# Spherical Bessel transform on a logarithmic mesh: the error of a single bias exponent

## Statement

Lengths are in bohr and wave numbers in inverse bohr. The transform of order $l$ is

$$g(q)=\int_0^\infty f(r)\,j_l(qr)\,r^2\,dr .$$

Put $r=e^\rho$ and $q=e^\kappa$, choose a real **bias exponent** $s$ with $-l<s<2$, and define $F_s(\rho)=r^{3-s}f(r)$ and $G_s(\kappa)=q^s g(q)$.

**Correlation.** The transform is a correlation in $\rho+\kappa$,

$$G_s(\kappa)=\int_{-\infty}^{\infty}F_s(\rho)\,e^{s(\rho+\kappa)}j_l(e^{\rho+\kappa})\,d\rho , \tag{1}$$

whose kernel in Fourier space is

$$M_l(z)=\int_0^\infty x^{z-1}j_l(x)\,dx=\sqrt\pi\,2^{z-2}\,\frac{\Gamma\big((l+z)/2\big)}{\Gamma\big((3+l-z)/2\big)},\qquad -l<\operatorname{Re}z<2 . \tag{2}$$

On $\operatorname{Re}z=3/2$ it is $\sqrt{\pi/2}$ times a pure phase.

**Two FFTs.** Take meshes $\rho_n=\rho_0+n\Delta$ and $\kappa_n=\kappa_0+n\Delta$ with $N$ points, period $L=N\Delta$ and frequencies $t_m=2\pi m/L$. Two fast Fourier transforms (FFTs) give the approximation $\tilde g_s$:

$$c_m=\frac1N\sum_{n=0}^{N-1}F_s(\rho_n)e^{-it_m\rho_n},\qquad \tilde g_s(q)=q^{-s}\sum_{|m|<N/2}c_m\,M_l(s+it_m)\,e^{-it_m\kappa}. \tag{3}$$

**Wrap-around.** Keep all $m$, and let the coefficients be free of sampling and cut-off errors:

$$c_m=\frac1L\int_{-\infty}^{\infty}F_s(\rho)e^{-it_m\rho}\,d\rho . \tag{4}$$

Suppose that $F_s$ is absolutely integrable, that $G_s$ is continuous and decays exponentially at both ends, and that the series in $m$ converges absolutely. Then

$$\tilde g_s(q)=\sum_{p=-\infty}^{\infty}e^{psL}\,g(qe^{pL}). \tag{5}$$

The terms with $p\neq0$ are the wrap-around error. If $g>0$, the relative errors $\varepsilon_s=\tilde g_s/g-1$ at the ends of the period, $q_0=e^{\kappa_0}$ and $q_N=q_0e^L$, obey

$$\varepsilon_s(q_0)\,\varepsilon_s(q_N)>1 . \tag{6}$$

To cover the whole period, small and large $q$ therefore need different exponents.

## Test functions

The hydrogen radial functions are $f=Ar^le^{-\zeta r}$, with $(l,\zeta,A)=(0,1,2)$ for 1s and $(1,1/2,1/\sqrt{24})$ for 2p. Elementary integration with $j_0$ and $j_1$, and Euler's integral in (4), give

$$g(q)=\frac{2^{l+1}(l+1)!\,A\zeta\,q^l}{(\zeta^2+q^2)^{l+2}},\qquad c_m=\frac AL\,\frac{\Gamma(l+3-s-it_m)}{\zeta^{\,l+3-s-it_m}} . \tag{7}$$

Here $g>0$, $G_s$ falls as $q^{l+s}$ and $q^{s-l-4}$ at the two ends, and $c_m$ falls exponentially by Stirling's formula, so the premises of (5) and (6) hold.

Take $N=$ 160, $L=$ 20 and $\kappa_0=$ −15, so that $q_0=$ 3.06 × 10⁻⁷ and $q_N=$ 148. To separate wrap-around from the sampling and cut-off of $f$, the values of $\tilde g_s$ below use the coefficients (7) in the second sum of (3).

## A wrong attempt

**The following argument is wrong, and so is its result.**

1. Choose $s=3/2$. The kernel then has constant modulus and magnifies no Fourier component of an error more than another.
2. The absolute error of $G_{3/2}$ is small. For 1s it is 1.49 × 10⁻⁵ at $q_0$, compared with $G_{3/2}=1$ at $q=1$.
3. Dividing by $q^{3/2}$ involves no approximation, so $g$ is as accurate as $G_{3/2}$, and this one exponent serves the whole mesh.
4. Evaluating (3) at the first mesh point gives the **wrong answer**: $g(q_0)=$ 8.81 × 10⁴ for 1s and $g(q_0)=$ 121 for 2p.

## The symptom

Both values break elementary bounds. Since $|j_0|\le1$, the 1s transform cannot exceed $\int_0^\infty fr^2\,dr=4$. Since $|j_1(x)|\le x/3$, the 2p transform cannot exceed $(q/3)\int_0^\infty fr^3\,dr$, which is 1.60 × 10⁻⁵ at $q_0$.

The slope identifies the cause. Over the first mesh step, $\ln\tilde g_{3/2}$ against $\ln q$ has slope −4.00 for 1s and −5.00 for 2p. By (7), the true slope is $l$ at small $q$ and $-(l+4)$ at large $q$. The large-$q$ tail has reappeared at the small-$q$ end.

## The faulty line

Step 3 is false. An absolute error $\delta G$ becomes $q^{-s}\delta G$ in $g$, and at $q_0$ the factor $q^{-3/2}$ is 5.91 × 10⁹. The relative error is $\delta G/G_s$, with $G_s$ taken at the same point. For 1s, $G_{3/2}(\kappa_0)$ is 6.77 × 10⁻¹⁰, far below the error in step 2.

That error comes from the other end of the mesh. The sum over $m$ in (3) has period $L$ in $\kappa$, so it returns one value for both ends. The true value at the upper end, $G_{3/2}(\kappa_0+L)=$ 1.49 × 10⁻⁵, dominates this common value, and the division by $q_0^{3/2}$ amplifies it.

## The mended derivation

**Correlation and kernel.** Since $r^2dr=r^3d\rho$, multiplying the transform by $q^s$ gives the integrand $r^{3-s}f(r)\,(qr)^sj_l(qr)$, which is (1). Weber's integral is

$$\int_0^\infty x^\mu J_\nu(x)\,dx=2^\mu\,\frac{\Gamma\big((\nu+\mu+1)/2\big)}{\Gamma\big((\nu-\mu+1)/2\big)},\qquad -\nu-1<\operatorname{Re}\mu<\tfrac12 .$$

With $j_l(x)=\sqrt{\pi/(2x)}\,J_{l+1/2}(x)$, $\mu=z-3/2$ and $\nu=l+1/2$, it gives (2). For $z=3/2+it$ the two gamma functions are complex conjugates and $|2^{z-2}|=1/\sqrt2$, so $|M_l|=\sqrt{\pi/2}$.

**What the FFTs compute.** Multiply (1) by $e^{it\kappa}$, integrate over $\kappa$ and substitute $x=e^{\rho+\kappa}$:

$$\int_{-\infty}^{\infty}G_s(\kappa)e^{it\kappa}\,d\kappa=M_l(s+it)\int_{-\infty}^{\infty}F_s(\rho)e^{-it\rho}\,d\rho .$$

Dominated convergence permits the exchange of integrals, because the partial integrals of (2) are bounded and $F_s$ is absolutely integrable. At $t=t_m$ the right side is $Lc_mM_l(s+it_m)$. Poisson's summation formula then gives

$$\sum_m c_mM_l(s+it_m)e^{-it_m\kappa}=\sum_pG_s(\kappa+pL),$$

and division by $q^s$ proves (5). Replacing (4) by its sum over the mesh and keeping $|m|<N/2$ gives (3). Both sums there are discrete Fourier transforms, since $t_m n\Delta=2\pi mn/N$.

**One exponent cannot serve both ends.** For $g>0$ every term of (5) is positive. Keeping $p=1$ at the lower end and $p=-1$ at the upper end gives

$$\varepsilon_s(q_0)>\frac{G_s(\kappa_0+L)}{G_s(\kappa_0)},\qquad \varepsilon_s(q_N)>\frac{G_s(\kappa_0)}{G_s(\kappa_0+L)} .$$

Their product is (6).

**Two exponents.** Inserting (7) into (5) gives

$$\varepsilon_s(q)=\sum_{p\ne0}e^{p(l+s)L}\left(\frac{\zeta^2+q^2}{\zeta^2+q^2e^{2pL}}\right)^{l+2}. \tag{8}$$

In the denominator, drop $q^2e^{2pL}$ for $p<0$ and $\zeta^2$ for $p>0$. Two geometric series remain, so

$$\varepsilon_s(q)<\frac{(1+q^2/\zeta^2)^{l+2}}{e^{(l+s)L}-1}+\frac{(1+\zeta^2/q^2)^{l+2}}{e^{(l+4-s)L}-1}. \tag{9}$$

The first term grows with $q$ and is reduced by raising $s$. The second grows as $q$ falls and is reduced by lowering $s$. Accordingly, run (3) twice. Use $s=1/2-l$ below the logarithmic midpoint $q_*=q_0e^{L/2}$, and $s=3/2$ from there upward. Both exponents lie in the strip of (2).

## Size of the error

The table gives the relative wrap-around error (8), summed over $0<|p|\le2$.

| $q$ | 1s, $s=3/2$ | 1s, $s=1/2$ | 2p, $s=3/2$ | 2p, $s=-1/2$ |
|---|---|---|---|---|
| $q_0=$ 3.06 × 10⁻⁷ | 2.20 × 10⁴ | 9.08 × 10⁻⁵ | 7.58 × 10⁶ | 4.54 × 10⁻⁵ |
| $q_*=$ 0.00674 | 1.87 × 10⁻¹³ | 4.54 × 10⁻⁵ | 6.66 × 10⁻²⁰ | 4.54 × 10⁻⁵ |
| $q_N=$ 148 | 4.54 × 10⁻⁵ | 2.20 × 10⁴ | 1.32 × 10⁻⁷ | 3.11 × 10¹⁰ |

Each column exceeds 1 at one end, as (6) requires. The wrong answer is too large by a factor of 2.20 × 10⁴ for 1s and 7.58 × 10⁶ for 2p.

For $q\ll\zeta\ll qe^L$, the $p=1$ term of (8) is $e^{-(l+4-s)L}(\zeta/q)^{2l+4}$ to leading order. Multiplied by $g\propto q^l$, it gives the slope $-(l+4)$ found above. It reaches 1 at

$$q_c=\zeta\exp\!\left[-\frac{(l+4-s)L}{2l+4}\right],$$

which for $s=3/2$ is 3.73 × 10⁻⁶ for 1s and 4.29 × 10⁻⁶ for 2p.

With the lower exponent, (3) gives 4.00036 for 1s at $q_0$, against the true 4.00000. For 2p it gives 1.59859 × 10⁻⁵, against 1.59852 × 10⁻⁵.

The bound (9) is a sum of exponentials in $\kappa$ with positive coefficients. It is therefore convex and takes its largest value on each half of the period at an endpoint. With the two exponents, the relative wrap-around error over the whole period is below 9.08 × 10⁻⁵ for 1s and 4.54 × 10⁻⁵ for 2p, to the figures shown.

The relative wrap-around error (8), summed over $0<|p|\le2$, is plotted from $q_0$ to $q_N$ for both test functions, with $L=$ 20 and $\kappa_0=$ −15. Every curve rises far above 1 at one end of the period: those with $s=3/2$ at small $q$, and those with $s=1/2-l$ at large $q$. Taking the lower exponent to the left of $q_*$ and $s=3/2$ to the right avoids both rises.

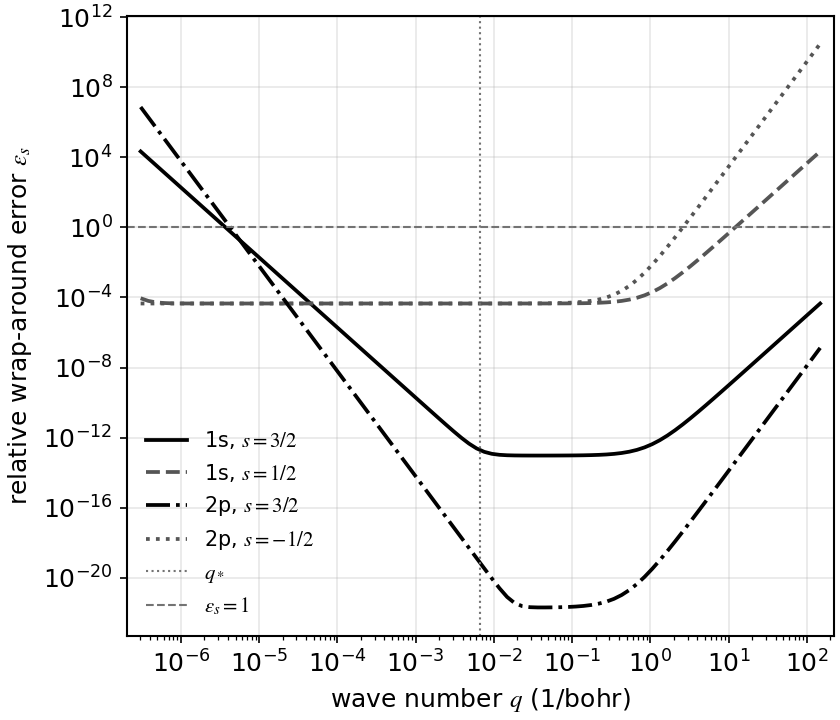

